\section*{Free zinc and chloride in the doping of GaP}

\textbf{Lecturer.} In the growth gas of Zn-doped GaP, excess HCl turns zinc vapour into chloride vapour:
\begin{equation}
\mathrm{Zn}+2\,\mathrm{HCl}\rightleftharpoons \mathrm{ZnCl_2}+\mathrm{H_2},
\qquad
K=\frac{p_{\mathrm{ZnCl_2}}\,p_{\mathrm{H_2}}}{p_{\mathrm{Zn}}\,p_{\mathrm{HCl}}^{2}} .
\end{equation}
We take ideal gases in equilibrium at fixed temperature and volume, with Zn and ZnCl$_2$ as the two zinc species. $K$ is written in partial pressures, so it has the dimension of an inverse pressure. Let $P_z$ be the total zinc pressure. Let $C$ and $H$ be the HCl and H$_2$ pressures before zinc reacts; $C$ is what the gallium chemistry leaves over. The acceptor density is taken as $N=k\,p_{\mathrm{Zn}}$ with $k$ fixed.

\textbf{Student.} Doesn't dimensional analysis already tell us how doping depends on HCl?

\textbf{Lecturer.} It reduces the variables but leaves the exponent open. Five quantities, $p_{\mathrm{Zn}},P_z,C,H,K$, share one dimension, pressure. That leaves four groups:
\begin{equation}
\frac{p_{\mathrm{Zn}}}{P_z}=F\!\left(KC,\;\frac{C}{H},\;\frac{P_z}{C}\right).
\end{equation}
The stoichiometry does the rest. If $P_z\ll C$ and $P_z\ll H$, the reaction barely changes HCl and H$_2$. Then $p_{\mathrm{ZnCl_2}}=x\,p_{\mathrm{Zn}}$, and the zinc balance $P_z=p_{\mathrm{Zn}}+p_{\mathrm{ZnCl_2}}$ gives
\begin{equation}
p_{\mathrm{Zn}}=\frac{P_z}{1+x},\qquad x=\frac{KC^2}{H}.
\end{equation}
The first two groups have merged into their product, $x=(KC)(C/H)$.

\textbf{Student.} So why not say that doping falls as $C^{-2}$ and stop there?

\textbf{Lecturer.} Because that is the limit $x\to\infty$. The local exponent is
\begin{equation}
\frac{\partial\ln N}{\partial\ln C}=-\frac{2x}{1+x},
\end{equation}
which runs from $0$ to $-2$. The two ends, with their leading corrections, are
\begin{equation}
\frac{p_{\mathrm{Zn}}}{P_z}=1-x+O(x^2)\quad(x\to0),\qquad
\frac{p_{\mathrm{Zn}}}{P_z}=\frac1x-\frac1{x^2}+O(x^{-3})\quad(x\to\infty).
\end{equation}
The crossover is $x=1$, where half the zinc is chloride. Solving $x=1$ for one parameter at a time gives
\begin{equation}
C_*=\sqrt{H/K},\qquad H_*=KC^2,\qquad K_*=H/C^2 .
\end{equation}
Here is $p_{\mathrm{Zn}}/P_z$ on either side of each crossover:

\begin{center}
\begin{tabular}{lll}
Parameter & Far below crossover & Far above crossover\\ \hline
$C$ & $1-(C/C_*)^2$ & $(C_*/C)^2\,[1-(C_*/C)^2]$\\
$H$ & $(H/H_*)\,[1-H/H_*]$ & $1-H_*/H$\\
$K$ & $1-K/K_*$ & $(K_*/K)\,[1-K_*/K]$
\end{tabular}
\end{center}

\textbf{Student.} Give me numbers. I suspect our reactor sits safely in the square-law regime.

\textbf{Lecturer.} Take $C=$ 5000 Pa, $H=$ 80000 Pa and $P_z=$ 10 Pa, with an assumed $K=$ 0.02 Pa$^{-1}$. Then $x=$ 6.25, and the crossovers are $C_*=$ 2000 Pa, $H_*=$ 5.00 × 10⁵ Pa and $K_*=$ 0.00320 Pa$^{-1}$. Free zinc is 1.38 Pa, a fraction 0.138 of the total. With an assumed incorporation coefficient $k=$ 10¹⁷ cm$^{-3}$ Pa$^{-1}$, the acceptor density is 1.38 × 10¹⁷ cm$^{-3}$, against 1.00 × 10¹⁸ cm$^{-3}$ without chloride formation. These are results of the model.

\textbf{Student.} $C$ is above $C_*$. Doesn't doubling the HCl cut the doping to a quarter?

\textbf{Lecturer.} Doubling $C$ multiplies $x$ by 4, so the doping changes by the factor
\begin{equation}
\frac{N(2C)}{N(C)}=\frac{1+x}{1+4x}>\frac14 .
\end{equation}
Here it is 0.279, and the doping falls with the local power 1.72 of $C$.

\textbf{Student.} Then where may I use the plain laws?

\textbf{Lecturer.} Choose a relative tolerance $\delta<1$. The law $p_{\mathrm{Zn}}=P_z$ exceeds the full expression by the fraction $x$; the law $p_{\mathrm{Zn}}=P_z/x$ exceeds it by $1/x$. So one needs
\begin{equation}
C\le\sqrt{\delta}\,C_*\quad\text{or}\quad C\ge C_*/\sqrt{\delta}.
\end{equation}
The gap between them spans a factor $1/\delta$ in HCl pressure. For $\delta=$ 0.1 it runs from 632 Pa to 6320 Pa, and our operating point lies inside it.

The free zinc fraction $p_{\mathrm{Zn}}/P_z$ is plotted against the HCl pressure $C$, with $H=$ 80000 Pa and $K=$ 0.02 Pa$^{-1}$ held fixed, together with the two plain laws, which meet at $C_*$. The full expression bends gradually from one law to the other and is furthest below them at $C_*$, by a factor of 2. At our operating point it has not yet joined the square law.

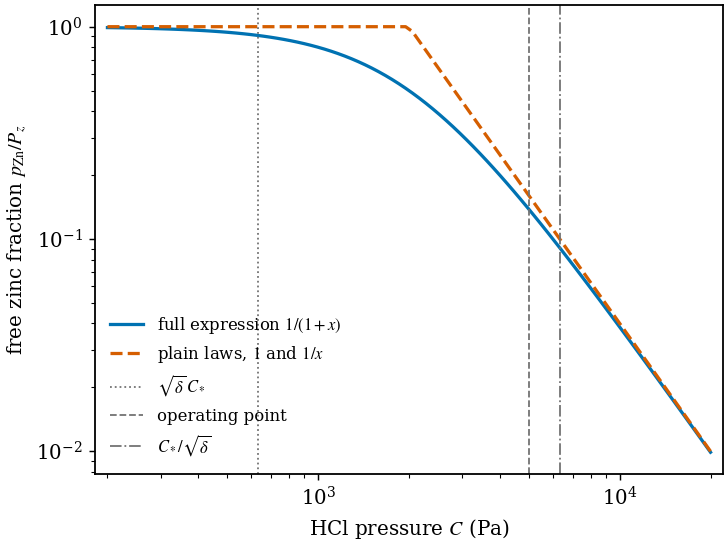

\textbf{Student.} What if I raise all the pressures together? The composition stays the same, so shouldn't free zinc simply scale up?

\textbf{Lecturer.} $K$ sets a pressure scale, so composition alone doesn't decide. Multiply $P_z$, $C$ and $H$ by $\lambda$ at fixed temperature. Then $x$ becomes $\lambda x$, and
\begin{equation}
p_{\mathrm{Zn}}(\lambda)=\frac{\lambda P_z}{1+\lambda x}\;\longrightarrow\;\frac{P_z}{x}\qquad(\lambda\to\infty).
\end{equation}
Within this formula free zinc saturates, here at 1.60 Pa.

\textbf{Student.} You still assumed that zinc doesn't use up the HCl. What does that cost?

\textbf{Lecturer.} Let $\xi=p_{\mathrm{ZnCl_2}}$. Each unit of chloride removes two of HCl and adds one of H$_2$:
\begin{equation}
K(P_z-\xi)(C-2\xi)^2=\xi(H+\xi).
\end{equation}
Put $\xi=P_z y$ and expand about $y_0=x/(1+x)$. To first order in $P_z/C$ and $P_z/H$, the shift $\Delta y$ obeys
\begin{equation}
(1+x)\,\Delta y=-\left(\frac{4P_z}{C}+\frac{P_z}{H}\right)y_0^2 .
\end{equation}
Since $p_{\mathrm{Zn}}=P_z(1-y)$,
\begin{equation}
p_{\mathrm{Zn}}\simeq\frac{P_z}{1+x}\left[1+\left(\frac{4P_z}{C}+\frac{P_z}{H}\right)\frac{x^2}{(1+x)^2}\right].
\end{equation}
The correction is positive: less HCl and more H$_2$ both favour free zinc. Here it is 0.604\,\%; solving the full balance gives 0.606\,\%.

\textbf{Student.} And if I flood the gas with zinc?

\textbf{Lecturer.} Then HCl runs out and $\xi\to C/2$. Setting $\xi=C/2$ everywhere except in the small difference $C-2\xi$, and $P_z-\xi\simeq P_z$, the balance gives
\begin{equation}
C-2\xi\simeq\frac12\sqrt{\frac{C(2H+C)}{KP_z}},
\qquad
p_{\mathrm{Zn}}\simeq P_z-\frac C2+\frac14\sqrt{\frac{C(2H+C)}{KP_z}}
\end{equation}
for $P_z\to\infty$ at fixed $C$, $H$ and $K$. The leading lines $P_z/(1+x)$ and $P_z-C/2$ meet at
\begin{equation}
P_{z*}=\frac{C(1+x)}{2x},
\end{equation}
which is 2900 Pa here. Our zinc pressure is below a hundredth of that.

\textbf{Student.} So the square law needs two conditions, not one.

\textbf{Lecturer.} Yes: $C\gg C_*$, so that chloride holds most of the zinc, and $P_z\ll C,H$, so that zinc leaves the HCl and H$_2$ pressures nearly unchanged. With $k$ fixed, they give
\begin{equation}
N\simeq \frac{k\,P_z\,H}{K\,C^2}.
\end{equation}